# Why atomic hydrogen leaves a fixed share of interface dangling bonds bare

Atomic hydrogen acts on the Si-SiO₂ interface in two opposite ways. It attaches to a silicon dangling bond, written $P_b$, and it strips the hydrogen from a passivated bond, written $P_bH$:

$$P_b+H\rightarrow P_bH,\qquad P_bH+H\rightarrow P_b+H_2 .$$

The six problems below derive the bare fraction that this competition leaves behind, then apply it to a remote hydrogen plasma.

**Conventions**

- $f$ is the fraction of centres that are bare, averaged over many equivalent and independent centres. The passivated fraction is $1-f$, and the total number of centres is fixed.
- $J(t)$ is the arrival rate of hydrogen atoms per unit area at the interface. An atom that returns to the interface counts as a new arrival.
- $F=\int_0^t J(t')\,dt'$ is the interface fluence.
- $s_1>0$ and $s_2>0$ are the cross-sections for passivation and stripping. A bare centre is passivated at the rate $s_1J$, and a passivated centre is stripped at the rate $s_2J$.
- The cross-sections are constant during an exposure. Until Problem 5, the two reactions above are the only ones.

## Problem 1. From time to fluence

The plasma power drifts, so $J$ depends on time. Find the rate law for $f$ and show that the history of the flux enters through $F$ alone.

**Solution.** Passivation removes bare centres at the rate $s_1Jf$ per centre. Stripping creates them at the rate $s_2J(1-f)$. Hence

$$\frac{df}{dt}=-s_1J(t)\,f+s_2J(t)\,(1-f).$$

Both terms carry the same factor $J(t)$. While the flux is on, $dF=J\,dt$, and division by $J$ gives

$$\frac{df}{dF}=-s_1f+s_2(1-f)=s_2-(s_1+s_2)f .$$

Time has dropped out. While the flux is off, neither $f$ nor $F$ changes, so interruptions do not alter the relation between them. Two exposures with the same initial fraction and the same interface fluence therefore end at the same $f$, whether the flux was steady, drifting or pulsed.

The step needs both reactions to be driven by the same flux. Problem 5 shows what changes when a reaction proceeds without it.

## Problem 2. The bare fraction after a given fluence

Solve the rate law for an initial bare fraction $f_0$. Check that an exposure split into two parts gives the same result as one uninterrupted exposure.

**Solution.** Write $\sigma=s_1+s_2$. The right-hand side of the rate law vanishes at

$$f_\infty=\frac{s_2}{s_1+s_2}.$$

Let $u=f-f_\infty$ be the distance from this value. Since $s_2=\sigma f_\infty$,

$$\frac{du}{dF}=\sigma f_\infty-\sigma f=-\sigma u ,$$

so $u(F)=u(0)\,e^{-\sigma F}$, and

$$f(F)=\frac{s_2}{s_1+s_2}+\left(f_0-\frac{s_2}{s_1+s_2}\right)e^{-(s_1+s_2)F}.$$

At $F=0$ this returns $f_0$. As $F\to\infty$ the exponential vanishes and $f\to f_\infty$.

For the split exposure, a first fluence $F_a$ multiplies the distance $u$ by $e^{-\sigma F_a}$. A second fluence $F_b$ multiplies what remains by $e^{-\sigma F_b}$. The product is $e^{-\sigma(F_a+F_b)}$, the factor for a single exposure of fluence $F_a+F_b$.

The sum of the cross-sections sets the fluence scale $1/\sigma$ of the approach. Stripping therefore speeds up the approach to the limit while it raises the limit itself.

## Problem 3. What more hydrogen can and cannot do

1. Show that no finite fluence takes an initially bare interface below $f_\infty$.
2. Describe a sample that starts with $f_0<f_\infty$.
3. Find the fluence at which $f$ has come down to $(1+\varepsilon)f_\infty$, with $\varepsilon>0$ and $f_0>(1+\varepsilon)f_\infty$.
4. State which change of the cross-sections lowers the limit.

**Solution.**

*Part 1.* For $f_0=1$ the initial distance is

$$1-f_\infty=\frac{s_1}{s_1+s_2}>0 .$$

The exponential is positive at every finite fluence, so $f(F)>f_\infty$. A further fluence $\Delta F$ lowers the bare fraction by

$$f(F)-f(F+\Delta F)=\left[f(F)-f_\infty\right]\left(1-e^{-\sigma\Delta F}\right),$$

which is less than the distance that was left. For this sample $f_\infty$ is a floor.

*Part 2.* If $f_0<f_\infty$, the distance $u$ is negative and shrinks in magnitude. The bare fraction then rises towards $f_\infty$. Atomic hydrogen undoes part of the earlier passivation, and $f_\infty$ is a ceiling for this sample. The limit is the same from both sides because it does not contain $f_0$.

*Part 3.* The condition is $(f_0-f_\infty)e^{-\sigma F_\varepsilon}=\varepsilon f_\infty$. Therefore

$$F_\varepsilon=\frac{1}{s_1+s_2}\ln\frac{f_0-f_\infty}{\varepsilon f_\infty}.$$

For an initially bare interface, $(1-f_\infty)/f_\infty=s_1/s_2$, and the logarithm becomes $\ln[s_1/(\varepsilon s_2)]$.

*Part 4.* Division by $s_2$ gives

$$f_\infty=\frac{1}{1+s_1/s_2}.$$

The limit depends on the ratio $s_1/s_2$ alone. A common factor in both cross-sections changes the fluence scale and leaves the limit in place. To lower the limit, the ratio $s_1/s_2$ has to rise.

## Problem 4. The floor is a steady turnover

At $f=f_\infty$ the bare fraction is constant. Show that the reactions continue, and find how many hydrogen atoms each centre has consumed after a fluence $F$. Check the hydrogen balance.

**Solution.** At the limit, the numbers of passivation and stripping events per centre and unit fluence are

$$s_1f_\infty=\frac{s_1s_2}{s_1+s_2},\qquad s_2(1-f_\infty)=\frac{s_1s_2}{s_1+s_2}.$$

They are equal and positive. The set of bare centres keeps changing while its average size stays fixed.

Each event of either kind consumes one arriving atom. The number consumed per centre is

$$C(F)=\int_0^F\left[s_1f+s_2(1-f)\right]dF' .$$

Insertion of $f=f_\infty+(f_0-f_\infty)e^{-\sigma F'}$ and integration give

$$C(F)=\frac{2s_1s_2}{\sigma}F+\frac{s_1-s_2}{\sigma}\,(f_0-f_\infty)\left(1-e^{-\sigma F}\right).$$

The number of hydrogen molecules formed per centre counts the stripping events:

$$M(F)=\int_0^F s_2(1-f)\,dF'=\frac{s_1s_2}{\sigma}F-\frac{s_2}{\sigma}\,(f_0-f_\infty)\left(1-e^{-\sigma F}\right).$$

Subtraction yields

$$C(F)-2M(F)=(f_0-f_\infty)\left(1-e^{-\sigma F}\right)=f_0-f(F).$$

The right-hand side is the increase of the passivated fraction, which is the hydrogen newly stored at the interface. Each consumed atom is thus either stored or, together with a previously stored atom, released in a molecule. After the transient, $C$ still grows in proportion to $F$, while the stored amount no longer changes. Continued exposure produces molecules instead of additional passivation.

## Problem 5. Reactions that do not need the atomic flux

Let passivated centres also lose hydrogen thermally at a rate $k_d$, and let bare centres also be passivated at a rate $k_p$ by molecular hydrogen of fixed concentration. Both rates are constant and $k_d+k_p>0$. For a constant flux $J>0$, find the new steady bare fraction, its dependence on $J$, and a bound on the error made by omitting the two reactions.

**Solution.** The rate law becomes

$$\frac{df}{dt}=-(s_1J+k_p)f+(s_2J+k_d)(1-f).$$

With $\Gamma=\sigma J+k_d+k_p$, the steady value is

$$f_J=\frac{s_2J+k_d}{\Gamma}.$$

It can be written as a weighted average of two limits:

$$f_J=w\,\frac{s_2}{s_1+s_2}+(1-w)\,\frac{k_d}{k_d+k_p},\qquad w=\frac{\sigma J}{\Gamma}.$$

The first limit belongs to atomic hydrogen acting alone, the second to the thermal reactions acting alone. The derivative

$$\frac{df_J}{dJ}=\frac{s_2k_p-s_1k_d}{\Gamma^2}$$

separates three cases:

| Condition | Effect of a larger flux on $f_J$ | Position of $f_J$ |
|---|---|---|
| $s_1k_d>s_2k_p$ | lowers it | above $f_\infty$ |
| $s_1k_d=s_2k_p$ | none | at $f_\infty$ |
| $s_1k_d<s_2k_p$ | raises it | below $f_\infty$ |

In each case $f_J\to f_\infty$ as $J\to\infty$. A larger flux can lower the steady bare fraction when thermal loss dominates in this sense, but it cannot carry it below $s_2/(s_1+s_2)$.

For the error bound, let $g(t)$ be the solution with the thermal reactions and $f(t)$ the solution without them, both starting from $f_0$. Their difference $\delta=g-f$ obeys

$$\frac{d\delta}{dt}=-\Gamma\delta+k_d(1-f)-k_pf,\qquad \delta(0)=0 .$$

Since $0\le f\le1$, the source term has a magnitude of at most $k_d+k_p$. Integration gives

$$|\delta(t)|\le(k_d+k_p)\int_0^t e^{-\Gamma(t-t')}dt'\le\frac{k_d+k_p}{\Gamma}<\frac{k_d+k_p}{(s_1+s_2)J}.$$

The bound holds at every time during the exposure. It compares the thermal rates with the rate at which atomic hydrogen drives the centres.

## Problem 6. Remote hydrogen plasma on an ungated oxide

An oxidised silicon wafer without a gate is held at 25 °C downstream of a hydrogen plasma. The model plasma delivers 10¹⁵ hydrogen atoms per cm² and second to the oxide surface. It creates no new centres and sends no other reactive species to the interface.

The following parameters are assumed, so the results belong to this model:

| Assumed parameter | Value |
|---|---|
| Interface arrivals per atom incident on the surface, $\eta$ | 0.01 |
| Passivation cross-section $s_1$ | 8 × 10⁻¹⁶ cm² |
| Stripping cross-section $s_2$ | 2 × 10⁻¹⁶ cm² |
| Total density of centres $N$ | 2 × 10¹² cm⁻² |
| Thermal loss: prefactor, activation energy | 10¹³ s⁻¹, 2.6 eV |
| Passivation by H₂: prefactor, activation energy | 10¹¹ s⁻¹, 1.5 eV |

The prefactor for H₂ includes its fixed concentration. Sample A starts with all centres bare, $f_0=1$. Sample B has been passivated beforehand and starts with $f_0=$ 0.02.

Find the bare fractions after 60 s, 300 s and 1200 s. Decide whether a longer or stronger exposure improves either sample.

**Solution.**

*Thermal reactions.* Each thermal rate is its prefactor times $e^{-E/k_BT}$, with $E$ its activation energy. At $T=$ 298.15 K this gives $k_d=$ 1.12 × 10⁻³¹ s⁻¹ and $k_p=$ 4.41 × 10⁻¹⁵ s⁻¹. The interface flux is $J=\eta J_s=$ 1.00 × 10¹³ cm⁻² s⁻¹, where $J_s$ is the flux at the oxide surface. The bound from Problem 5 is then

$$|\delta|<\frac{k_d+k_p}{(s_1+s_2)J},$$

with the value 4.41 × 10⁻¹³. The two-reaction solution from Problem 2 can therefore be used for this model within that error.

*Limit and time scale.* The limiting bare fraction is $f_\infty=s_2/(s_1+s_2)=$ 0.200. It corresponds to a bare density $Nf_\infty=$ 4.00 × 10¹¹ cm⁻². The distance from the limit falls by a factor $e$ in every $1/[(s_1+s_2)J]=$ 100 s.

*Exposure series.* With $F=Jt$, the solution gives:

| Time (s) | $F$ (cm⁻²) | Remaining distance factor $e^{-\sigma F}$ | $f$, sample A | $f$, sample B |
|---|---|---|---|---|
| 60 | 6.00 × 10¹⁴ | 0.549 | 0.639 | 0.101 |
| 300 | 3.00 × 10¹⁵ | 0.0498 | 0.240 | 0.191 |
| 1200 | 1.20 × 10¹⁶ | 6.14 × 10⁻⁶ | 0.200 | 0.200 |

Sample A improves and sample B deteriorates. Both approach the same limit. Over the longest exposure, the bare density of sample B rises from 4.00 × 10¹⁰ cm⁻² to 4.00 × 10¹¹ cm⁻².

The exposure series is plotted here as the continuous solution $f$ against time for samples A ($f_0=1$) and B ($f_0=$ 0.02), with $J=$ 1.00 × 10¹³ cm⁻² s⁻¹, $s_1=$ 8 × 10⁻¹⁶ cm² and $s_2=$ 2 × 10⁻¹⁶ cm² held fixed. Sample A falls and sample B rises towards the marked limit $f_\infty$, and neither curve crosses it.

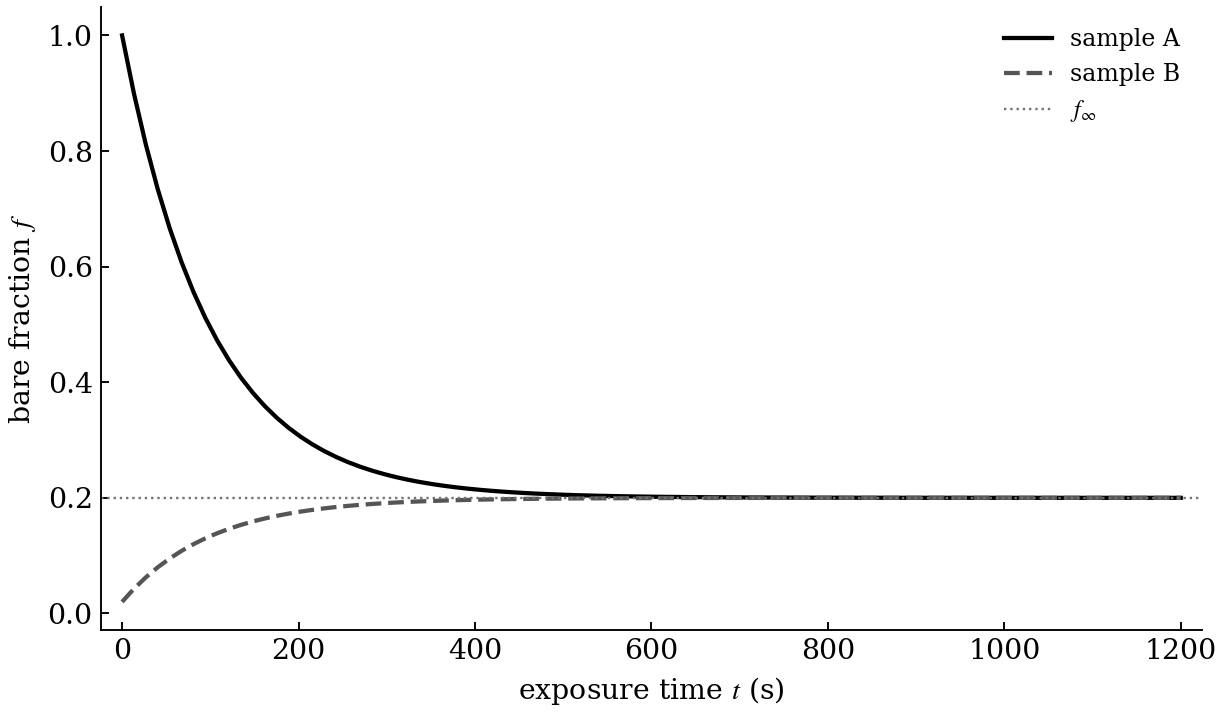

*When to stop.* Sample A comes within a relative excess $\varepsilon=$ 0.01 of the floor at

$$t_\varepsilon=\frac{1}{(s_1+s_2)J}\ln\frac{s_1}{\varepsilon s_2},$$

which is 599 s. Doubling the longest exposure in the table lowers its bare fraction by a further 4.92 × 10⁻⁶.

*Where the hydrogen goes.* During the longest exposure, each centre of sample A consumes on average 4.32 atoms. The net number stored per centre is $1-f=$ 0.800. The other consumed atoms leave in molecules, in the balance found in Problem 4.

*A stronger plasma.* Doubling $J$ halves the time scale and leaves $s_2/(s_1+s_2)$ unchanged. A larger transmission $\eta$ has the same effect, because it too enters through $J$. To halve the floor, the ratio $s_1/s_2$ would have to rise from 4 to $2s_1/s_2+1=$ 9.

For constant cross-sections and a common atomic flux, the result is

$$\boxed{f(F)\to\frac{s_2}{s_1+s_2}\quad\text{with}\quad f(F)-\frac{s_2}{s_1+s_2}\propto e^{-(s_1+s_2)F}}$$

More atomic hydrogen brings the interface closer to this limit. It does not move the limit.